# Volume polarisation charge in a graded alloy

## Statement

Let the composition $x$ of a wurtzite alloy vary along the c axis, and let $P(x)$ be the component of the zero-field polarisation along $z$. The grade carries the bound volume charge density

$$\rho(z)=-\frac{dP}{dx}\,\frac{dx}{dz}.$$

If $x$ runs from $x_b$ at the bottom of the graded layer to $x_t$ at its top, the bound charge per area is

$$\Sigma=\int\rho\,dz=P(x_b)-P(x_t).$$

This equals the sheet charge of an abrupt interface with $x_b$ below and $x_t$ above. The shape of the grade sets where the charge sits, and the end points set how much there is.

The charge $\rho$ is bound. It carries no direct current. In a gated channel it fixes the density of mobile electrons where the layer is undepleted. If the gate has emptied the layer from its top at $z=d$ down to $z=d-w$, the mobile electrons per area are

$$N_s=\frac{P(x_b)-P(x_w)}{q},\qquad x_w=x(d-w),$$

and not $\Sigma/q$.

## Conventions and premises

- The $z$ axis points from the buffer to the gate, and $q>0$ is the elementary charge.
- $P(x)$ is the sum of the spontaneous and the piezoelectric part. The strain at each height is fixed by the composition there, so $P$ depends on $x$ alone. The linear response to the electric field is contained in the permittivity $\varepsilon$ and not in $P$.
- All quantities are uniform in the plane, apart from the small drain voltage that drives the current. The depletion length $w$ is therefore the same along the channel.
- The layer has no dopants, no trapped charge and no holes. Source and drain are ohmic and supply electrons.
- The vertical field $E$ vanishes in the buffer and in the undepleted part of the layer. The depleted part holds no electrons.

The setting is a model of a parabolically graded AlGaN channel for a linear transistor. The layer occupies $0<z<d$ on a buffer with $x=0$, and

$$x(z)=x_m\left(\frac{z}{d}\right)^2,\qquad P(x)=P_0-ax-bx^2 .$$

The top composition is $x_m=$ 0.3 and the thickness is $d=$ 50 nm. The coefficients are assumed: $a=$ 0.05 C/m² and $b=$ 0.02 C/m². The electron mobility $\mu$ is also assumed, uniform in depth and equal to 1000 cm²/(V s). The numbers below are those of this model. The constant $P_0$ drops out of all of them.

The task is to find the sheet conductance $G$ of the channel when the gate has depleted the top $w=$ 20 nm.

## Wrong attempt

**This attempt is wrong. It treats the bound charge as mobile charge.**

**W1.** The grade carries the density

$$\rho(z)=\frac{2ax_m z}{d^2}+\frac{4bx_m^2z^3}{d^4}.$$

**W2.** A lateral field $F$ makes this charge drift with mobility $\mu$, so the current density is $J=\mu\rho F$.

**W3.** The gate changes neither the composition nor the strain, so $\rho$ is the same at every gate bias. Integration over the layer gives

$$G_{\text{wrong}}=\mu\int_0^d\rho\,dz=\mu\left(ax_m+bx_m^2\right).$$

**W4.** The wrong answer is a sheet conductance of 1.68 mA/V, carried by 1.05 × 10¹³ carriers per cm².

## Symptom

The depletion length $w$ does not appear in $G_{\text{wrong}}$. Set $w=d$: the layer then holds no electrons at all, yet the formula returns the same conductance as before. A channel with no mobile carriers would conduct, and the gate would have no control over the current.

The sign gives a second warning. In this model $\rho$ is positive, so W2 describes positive carriers, whereas the premises admit electrons as the mobile charge.

## Faulty line

The faulty line is W2. W1 is correct, and so is the remark in W3 that the gate leaves $\rho$ unchanged. The error is to give $\rho$ a drift velocity.

The current that belongs to bound charge is the polarisation current

$$\mathbf J_{\text{bound}}=\frac{\partial\mathbf P_{\text{tot}}}{\partial t},$$

where $\mathbf P_{\text{tot}}$ includes the linear response to the field. It satisfies charge conservation, because $\rho_{\text{tot}}=-\nabla\cdot\mathbf P_{\text{tot}}$ gives

$$\frac{\partial\rho_{\text{tot}}}{\partial t}+\nabla\cdot\mathbf J_{\text{bound}}=0 .$$

In a steady state $\mathbf P_{\text{tot}}$ is constant in time, so $\mathbf J_{\text{bound}}=0$. The bound charge contributes nothing to the direct current, however large $\rho$ is. The correct replacement for W2 is $J=q\mu nF$, with $n$ the electron density.

## Mended derivation

### 1. The bound density and its integral

Bound charge density is $-\nabla\cdot\mathbf P$. Since $P$ varies along $z$ alone, the chain rule gives

$$\rho=-\frac{dP}{dz}=-\frac{dP}{dx}\frac{dx}{dz}.$$

Integration from the bottom to the top of the grade yields

$$\int\rho\,dz=-\int\frac{dP}{dz}\,dz=P(x_b)-P(x_t).$$

No monotonic profile was needed: a grade that reverses on its way has regions of opposite charge, and the sum depends on the end points alone.

For the abrupt interface, take a flat box of area $A$ that encloses it. The bound charge inside is minus the outward flux of $\mathbf P$, which is $-A\,[P(x_t)-P(x_b)]$. Division by $A$ gives the same $\Sigma$.

For the parabolic grade, $-dP/dx=a+2bx$ and $dx/dz=2x_mz/d^2$. Their product is the density in W1, and its integral is

$$\Sigma=ax_m+bx_m^2 .$$

In the model this is 0.0168 C/m². The density rises from zero at the buffer to $\rho(d)/q=$ 4.64 × 10¹⁸ cm⁻³ at the top.

### 2. The mobile electrons

With the zero-field polarisation written as the charge $\rho$, Gauss's law reads

$$\frac{d(\varepsilon E)}{dz}=\rho-qn .$$

In the undepleted part $E=0$, and therefore $n=\rho/q$. The bound charge and the electron charge are equal in magnitude there, but they are two separate charges of opposite sign. The electrons come from the contacts.

In the depleted part $n=0$. The electrons per area are thus

$$N_s=\frac1q\int_0^{d-w}\rho\,dz=\frac{P(0)-P(x_w)}{q},$$

which is the theorem of step 1 applied to the undepleted part of the grade. With $s=1-w/d$ the edge composition is $x_w=x_ms^2$, and

$$qN_s=ax_ms^2+bx_m^2s^4 .$$

The rest of the bound charge has no electrons to balance it. Gauss's law, integrated over the depleted part, gives the field just below the gate:

$$\varepsilon E(d)=\int_{d-w}^{d}\rho\,dz=P(x_w)-P(x_m).$$

The unbalanced bound charge thus appears as a vertical field and not as a lateral current.

### 3. The conductance

Integration of $J=q\mu nF$ over the layer and division by $F$ give

$$G=q\mu N_s=\mu\left(ax_ms^2+bx_m^2s^4\right).$$

At $w=d$ this vanishes, so the symptom is gone. The gate control follows by differentiation:

$$\frac{dG}{dw}=-\mu\,\rho(d-w).$$

The bound density at the depletion edge sets how fast the conductance falls as the edge moves. This is how the grade shapes the response of the transistor, while the current itself is carried by electrons.

## Size of the error

For $w=$ 20 nm the edge composition is $x_w=$ 0.108. The channel holds 3.52 × 10¹² electrons per cm², and its sheet conductance is 0.563 mA/V. The wrong attempt gave 1.68 mA/V, which is too large by a factor of 2.98.

The excess is

$$G_{\text{wrong}}-G=\mu\left[P(x_w)-P(x_m)\right],$$

the mobility times the bound charge of the depleted part. In the model it amounts to 1.12 mA/V.

The ratio of the two results does not contain the mobility. With $\beta=bx_m/a$ it is

$$\frac{G_{\text{wrong}}}{G}=\frac{1}{s^2}\,\frac{1+\beta}{1+\beta s^2}.$$

For $\beta>0$ and $0<s<1$ the second fraction exceeds 1, so the error factor is larger than $1/s^2$. Three depletion lengths show its growth:

| $w$ (nm) | $N_s$ (cm⁻²) | $G$ (mA/V) | $G_{\text{wrong}}$ (mA/V) | Factor |
|---:|---:|---:|---:|---:|
| 10 | 6.45 × 10¹² | 1.03 | 1.68 | 1.63 |
| 20 | 3.52 × 10¹² | 0.563 | 1.68 | 2.98 |
| 40 | 3.76 × 10¹¹ | 0.0603 | 1.68 | 27.9 |

At $w=0$ the factor is 1. The slip then gives the right conductance with the wrong sign of carrier, so a test of magnitude on an undepleted layer cannot reveal it. A test at $w=d$ does, because $G$ is zero there and $G_{\text{wrong}}$ is not.

The correct conductance $G$ is compared with $G_{\text{wrong}}$ over the whole range of the depleted fraction $w/d$, with $x_m=$ 0.3, $a=$ 0.05 C/m², $b=$ 0.02 C/m² and $\mu=$ 1000 cm²/(V s) held fixed. The two curves start together at $w=0$. From there $G$ falls to zero at $w=d$, while $G_{\text{wrong}}$ stays level.

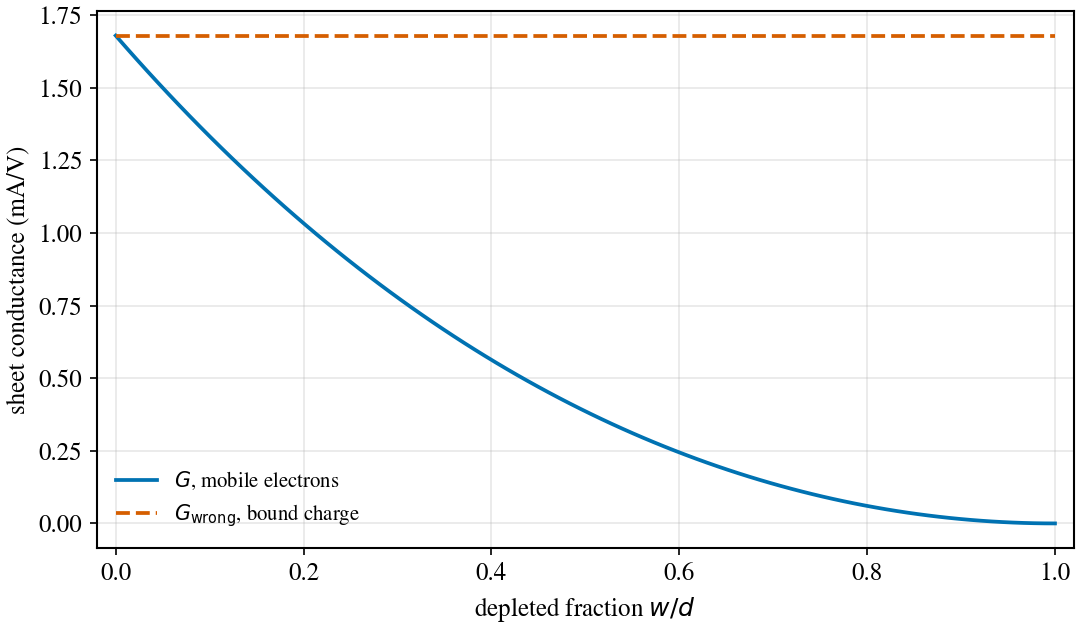

